Student: The depth calibration of a shallow spin sensor rests on two formulas. Spin-1/2 nuclei of number density ρ, filling the half space above a sensor at depth d, produce an oscillating field of mean square

B∞² = ρ b² G(α)/d³, with b = μ₀ħγ_n/(4π) and G(α) = π(8 − 3 sin⁴α)/128. (1)

A train of N pulses of angle π, spaced by τ = π/ω_L, then leaves the sensor with the contrast

C = exp[−(2/π²) γ_e² B_rms² (Nτ)²], (2)

where B_rms = B∞. I measure C and solve for d. My sample, however, is a semiconductor wafer under an adsorbed water layer of thickness h = 1 nm. The contribution of a nucleus falls as the inverse sixth power of its distance, so why should I care whether anything lies beyond that layer?

Lecturer: To decide that, we have to find the step that uses the half space, so let us fix the premises. The sensor is a point electron spin with two levels, S_n = ±1/2, along the unit vector n of the static field B₀, and n makes the angle α with the surface normal. Units are SI, and spins are measured in ħ. The gyromagnetic ratios of sensor and nuclei have the magnitudes γ_e and γ_n, and ω_L = γ_n B₀. We keep the part of the dipolar coupling that commutes with S_n and take it to be weak, γ_e b/d³ ≪ ω_L.

The nuclei have fixed positions, do not interact with each other, and are unpolarised and uncorrelated. They lie above a flat surface with uniform density, and sums over them are replaced by integrals. The pulses are instantaneous, N is even, and C is the sensor's coherence at the end of the train divided by its value without nuclei. All of that stays. The one assumption we drop is that the nuclei extend to infinite height.

Student: Then start with one nucleus, where there is no geometry to assume.

Lecturer: Put nucleus j, with moment ħγ_n I, at distance r from the sensor in the direction of the unit vector u, and let θ be the angle between u and n. Its dipole field along n is

B_j = (b/r³)[3(u·n)(u·I) − n·I] = (b/r³)(3 cos²θ − 1) I_n + a_j I_⊥,

a_j = 3b sinθ cosθ/r³. (3)

Here I_n is the spin component along n, and I_⊥ is the component along the projection of u on the plane perpendicular to n. In the static field I_n is constant, while I_⊥ precesses at ω_L. By B_rms² we mean the mean square of the precessing part, summed over the nuclei.

Student: The a_j have both signs. If I remove the distant nuclei, I might remove a cancellation and end up with a larger field.

Lecturer: The square of the sum contains cross terms between different nuclei, and each averages to zero, because the spins are uncorrelated and have zero mean. In the remaining terms I_⊥² = 1/4 for spin 1/2, so

B_rms² = (1/4) Σ a_j² = (9/4) b² Σ sin²θ cos²θ/r⁶. (4)

No term is negative. Removing nuclei cannot raise B_rms, and so far we have said nothing about the shape of the sample.

Student: Perhaps the shape is hidden in the contrast formula.

Lecturer: Let us derive that too. The pulses come at τ/2, 3τ/2 and so on, and the train lasts T = Nτ. Each pulse reverses S_n, so the coupling is ħγ_e y(t) S_n Σ B_j, where y(t) is the sign of cos(πt/τ). In the frame that rotates with the nuclei, I_⊥ becomes I_⊥ cos ω_L t plus a perpendicular component multiplied by sin ω_L t. To lowest order in the weak coupling we replace the Hamiltonian by its average over one period, 2τ.

For τ = π/ω_L the average of y vanishes, which removes the I_n term. The average of y sin ω_L t vanishes too, and y cos ω_L t = |cos ω_L t| has the average 2/π. What remains is ħγ_e S_n (2/π) Σ a_j I_⊥, with each nucleus carrying its own I_⊥.

Each I_⊥ is +1/2 or −1/2 with equal probability. Nucleus j therefore adds ±φ_j to the phase between the two sensor levels, and averaging the phase factor over the signs gives

C = Π cos φ_j, with φ_j = γ_e a_j T/π. (5)

For small φ_j we put ln cos φ_j ≈ −φ_j²/2. With (4), the sum of the φ_j²/2 is (2/π²) γ_e² B_rms² T², and that is (2).

Student: There is my objection. You turned a product into a Gaussian. A thin layer has fewer nuclei than a half space, so why should that step survive?

Lecturer: Because it needs each phase to be small, and we can bound the phases without counting nuclei. Every nucleus has r ≥ d, and |sinθ cosθ| ≤ 1/2, so

|φ_j| ≤ φ_max = 3γ_e b T/(2πd³).

Now −ln cos φ is the integral of tan φ, and (tan φ)/φ increases between 0 and π/2. The ratio of −ln cos φ to φ²/2 therefore rises steadily from 1 on that interval. Provided φ_max < π/2, the value of −ln C from (5) exceeds that from (2) by a fraction no larger than

ε = −2 ln(cos φ_max)/φ_max² − 1. (6)

This bound does not contain h. Equation (2) holds for the layer within the same bound as for the half space, as long as we insert the layer's own B_rms.

Student: That leaves the sum in (4).

Lecturer: Yes. Describe the direction u by its angle β to the surface normal and by an azimuth ψ, measured from the plane that contains the normal and n. Write c = cos β and s = sin β. The sum becomes ρ times an integral with volume element r² dr dc dψ, where c runs from 0 to 1 and ψ from 0 to 2π.

Follow one ray from the sensor. It enters the layer at r = d/c and leaves it at r = (d + h)/c. The angle θ is constant along the ray, so the radial integral is

∫ dr/r⁴ = (c³/3)[1/d³ − 1/(d + h)³]. (7)

The half space enters here and at no earlier step: it sends the upper limit to infinity and discards the second term in the bracket.

Student: But an oblique ray travels farther through the layer than a vertical one. Surely that changes the angular weights, and with them G(α).

Lecturer: Both ends of the ray scale as 1/c, so both terms in (7) carry the same factor c³. The bracket comes out of the angular integral, and we can do that integral once for any thickness. We need cos²θ − cos⁴θ, with

cosθ = c cosα + s sinα cosψ.

Put σ = sin²α. Averaging over ψ gives

⟨cos²θ⟩ = c²(1 − σ) + s²σ/2,

⟨cos⁴θ⟩ = c⁴(1 − σ)² + 3c²s²σ(1 − σ) + (3/8)s⁴σ².

With the weight c³, the integrals of c², s², c⁴, c²s² and s⁴ from c = 0 to 1 are 1/6, 1/12, 1/8, 1/24 and 1/24. The integral of c³⟨cos²θ − cos⁴θ⟩ is then

(1 − σ)/6 + σ/24 − (1 − σ)²/8 − σ(1 − σ)/8 − σ²/64 = (8 − 3σ²)/192.

Multiply by 2π from the azimuth, by 1/3 from (7) and by 9/4 from (4). The product is π(8 − 3σ²)/128, which is G(α). For a (100) surface of a cubic crystal with n along [111], we have cos²α = 1/3 and σ² = 4/9, so G = 5π/96. The layer gives

B_rms² = ρ b² G(α)[1/d³ − 1/(d + h)³] = F B∞², (8)

F = 1 − q³, with q = d/(d + h). (9)

So the layer is the half space that starts at distance d, minus the half space that starts at d + h. As h goes to infinity we recover (1). The relative correction to the mean square field is −q³, and under our premises no further term follows it.

Student: I would have expanded in d/h and called −(d/h)³ the first correction.

Lecturer: For a thick layer that is its leading term, since q³ = (d/h)³ − 3(d/h)⁴ + …. But this series converges for d < h, and a sensor deeper than the layer is thick lies outside that range. The parameter q stays between 0 and 1 for any positive depth and thickness, so we keep q³ whole.

Student: I still do not see how the inverse sixth power loses. The nearest nuclei should dominate.

Lecturer: Differentiate (8) with respect to h. A sheet of thickness dz at the height z above the sensor contributes

d(B_rms²) = 3ρ b² G(α) dz/z⁴. (10)

Two of the six powers are used up because the area of the sheet that matters grows as z². The remaining power law has no length of its own, so the distance over which it decays is set by d. Setting F = 1/2 in (9) shows that half of B∞² comes from the heights up to (2^(1/3) − 1)d = 0.260 d above the surface. The nearest nuclei do dominate, but “near” is measured against the depth of the sensor.

Student: Then put in numbers for my layer.

Lecturer: We treat it as a model slab of fixed protons, and the numbers belong to that model. Assume a mass density of 1 g/cm³. With two protons in a molecule of mass 18 amu, this gives ρ = 66.9 nm⁻³. Assume also a nuclear g factor g_n = 5.6, a sensor g factor g_s = 2 and a depth d = 5 nm. The gyromagnetic ratios are γ_n = g_n μ_N/ħ and γ_e = g_s μ_B/ħ, with the nuclear and Bohr magnetons μ_N and μ_B. Take the (100) surface with n along [111], a field B₀ = 20 mT and N = 32 pulses. Then τ = 586 ns and T = 18.7 μs, and the weak-coupling parameter γ_e b/(d³ω_L) is 7.4 × 10⁻⁴.

The half space would give B∞ = 837 nT. For the layer, q = 0.833 and q³ = 0.579, so F = 0.421 and B_rms = 543 nT. The correction removes 57.9 percent of the mean square field, which is more than it leaves. The layer would have to be 1.30 nm thick to supply half.

By (2), the exponent is multiplied by F. If C∞ is the half-space contrast at the same depth, then

C = C∞^F. (11)

Here C∞ = 0.214 and C = 0.522.

Student: And the Gaussian step, with these numbers?

Lecturer: We have φ_max = 0.0356 rad, so (6) gives ε = 2.1 × 10⁻⁴. That bound on the relative change of the exponent is less than a thousandth of the relative change q³ from the finite thickness.

Student: What I want is the depth, though, and the depth is a cube root. That should forgive a good deal.

Lecturer: Let d_app be the depth you obtain by reading the measured contrast with the half-space formula. Equating (1) at d_app with (8) at d gives

1/d_app³ = 1/d³ − 1/(d + h)³, (12)

and therefore

d_app/d = (1 − q³)^(−1/3) = 1 + q³/3 + 2q⁶/9 + …. (13)

The cube root supplies the factor 1/3 in the first correction, q³/3, which is 19.3 percent here. All terms of this binomial series are positive, so the first one understates the error. The full expression gives d_app = 6.67 nm for a sensor that lies at 5 nm, an overestimate of 33.4 percent. The sign follows from F < 1: the calibration attributes the weaker field to a greater distance, so d_app is an upper bound on d.

Student: Could I absorb the factor into an effective density ρF and go on using (1) for every sensor under that layer?

Lecturer: No, because F depends on the depth you are trying to find. Keep the same layer and compare four assumed depths:

d = 2 nm: F = 0.704, d_app = 2.25 nm, too deep by 12 percent

d = 5 nm: F = 0.421, d_app = 6.67 nm, too deep by 33 percent

d = 10 nm: F = 0.249, d_app = 15.9 nm, too deep by 59 percent

d = 20 nm: F = 0.136, d_app = 38.9 nm, too deep by 94 percent

For h ≪ d, expanding (9) gives F = 3h/d − 6h²/d² + …. The leading term turns (8) into 3ρh b² G(α)/d⁴. The power of the depth changes from three to four, and the layer enters through its number of nuclei per area, ρh. In the same limit d_app/d approaches (d/3h)^(1/3), which grows without bound with the depth. No constant density can convert one power law into the other.

Student: Then I shall use the inverse fourth power. My layer is thin.

Lecturer: Its leading term gives F ≈ 3h/d = 0.600, against 0.421 from (9), because it places all the nuclei at the bottom of the layer, where (10) weights them most. Place them at the middle instead, at the distance m = d + h/2. The terms of even order in h then cancel in the bracket of (8):

1/(m − h/2)³ − 1/(m + h/2)³ = (3h/m⁴)[1 + 5h²/(6m²) + …]. (14)

The leading term now gives F ≈ 3hd³/m⁴ = 0.410, which is low by 2.7 percent.

This form also lets us repair a depth that was obtained with the half-space formula. Insert (14) in (12) and define m₀ = (3h d_app³)^(1/4). Taking the fourth root gives m = m₀[1 + 5h²/(24m₀²) + …], so

d ≈ m₀ − h/2 + 5h²/(24m₀). (15)

From d_app = 6.67 nm, the first two terms return 4.962 nm, and all three return 5.000 nm. You can also solve (12) numerically. For fixed h its right side falls strictly from infinity to zero as d grows, so it has one positive root.

Student: Both routes need h. Can the contrast itself tell me the thickness? I could vary the number of pulses, or the field, or its direction, and look for a departure from the half-space curve.

Lecturer: Within (2) and (8) there is none to find. The number of pulses enters through T. The strength of the field enters through τ = π/ω_L, and its direction through G(α). The factor F contains none of them. For every such setting, a layer of thickness h over a sensor at d gives the same contrast as a half space over a sensor at d_app. A good fit to the half-space formula is therefore no evidence for a half space. These measurements determine the single combination of d and h that stands in (12).

Student: Then an error in the thickness goes straight into the depth. How much of it?

Lecturer: Hold d_app fixed and vary (12). The condition is −δd/d⁴ + (δd + δh)/(d + h)⁴ = 0, so

δd/δh = q⁴/(1 − q⁴). (16)

In our model this is 0.931, so a small error in the thickness produces nearly the same error in the depth. For larger changes we solve (12) again. The same contrast, C = 0.522, means d = 4.35 nm if the layer is 0.5 nm thick, and d = 5.37 nm if it is 1.5 nm thick. As the layer becomes thick, q goes to zero and (16) vanishes, so the depth ceases to depend on the thickness.

Which true depths are compatible with one measured contrast? The plot shows d_app from (12) against d for layers of thickness 0.5 nm, 1 nm and 1.5 nm, and the curves lie farther above the half-space line d_app = d the thinner the layer and the deeper the sensor. Our contrast fixes only the horizontal line at d_app = 6.67 nm, which meets the three curves at d = 4.35 nm, 5 nm and 5.37 nm, respectively.

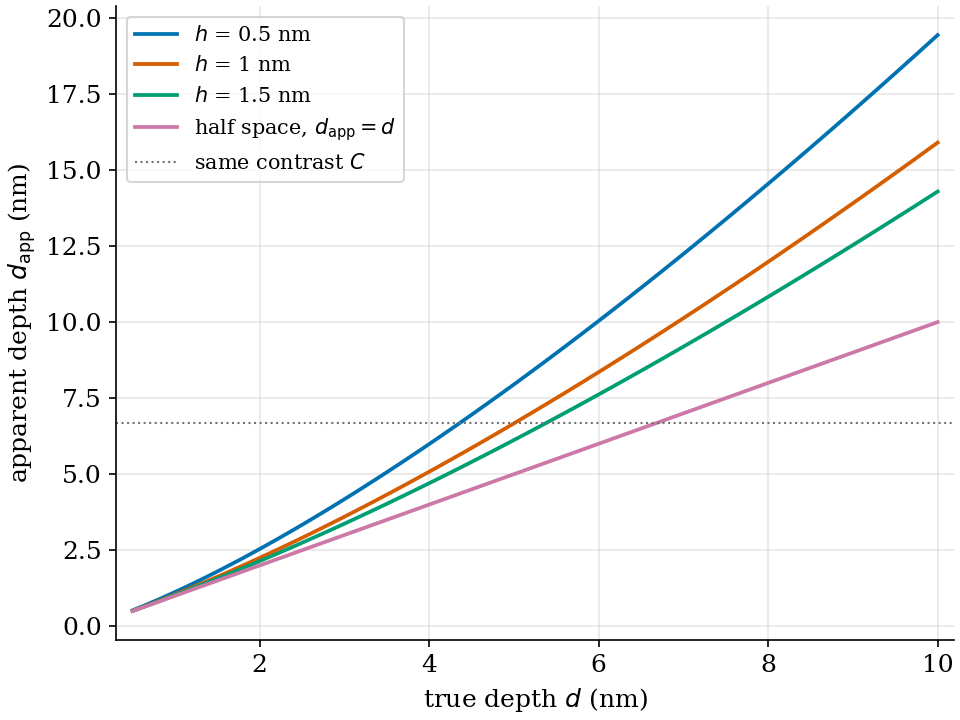

Student: How thick must it be before I may use (1) as it stands?

Lecturer: Choose a tolerance η and require d_app/d ≤ 1 + η. By (13) this means q³ ≤ 1 − (1 + η)⁻³. Since h/d = 1/q − 1, the condition is

h/d ≥ [1 − (1 + η)⁻³]^(−1/3) − 1. (17)

For a tolerance of 1 percent the layer must be at least 2.24 times as thick as the sensor is deep. At d = 5 nm that is 11.2 nm, more than ten times your layer.

Student: So I could measure the same sensor twice with the same pulse train, once under the adsorbed layer and once under a thick cover with the same nuclei at the same density. Would that separate the two lengths?

Lecturer: It would. In the limit of a thick cover, the second measurement gives C∞, and (1) and (2) give d. By (11), the two contrasts give F = ln C/ln C∞, a ratio from which the density, the gyromagnetic ratios and G(α) have cancelled. Solving (9) for the thickness then gives

h = d[(1 − ln C/ln C∞)^(−1/3) − 1]. (18)

In our model, C∞ = 0.214 fixes the depth at 5 nm, and C = 0.522 then gives a layer thickness of 1 nm.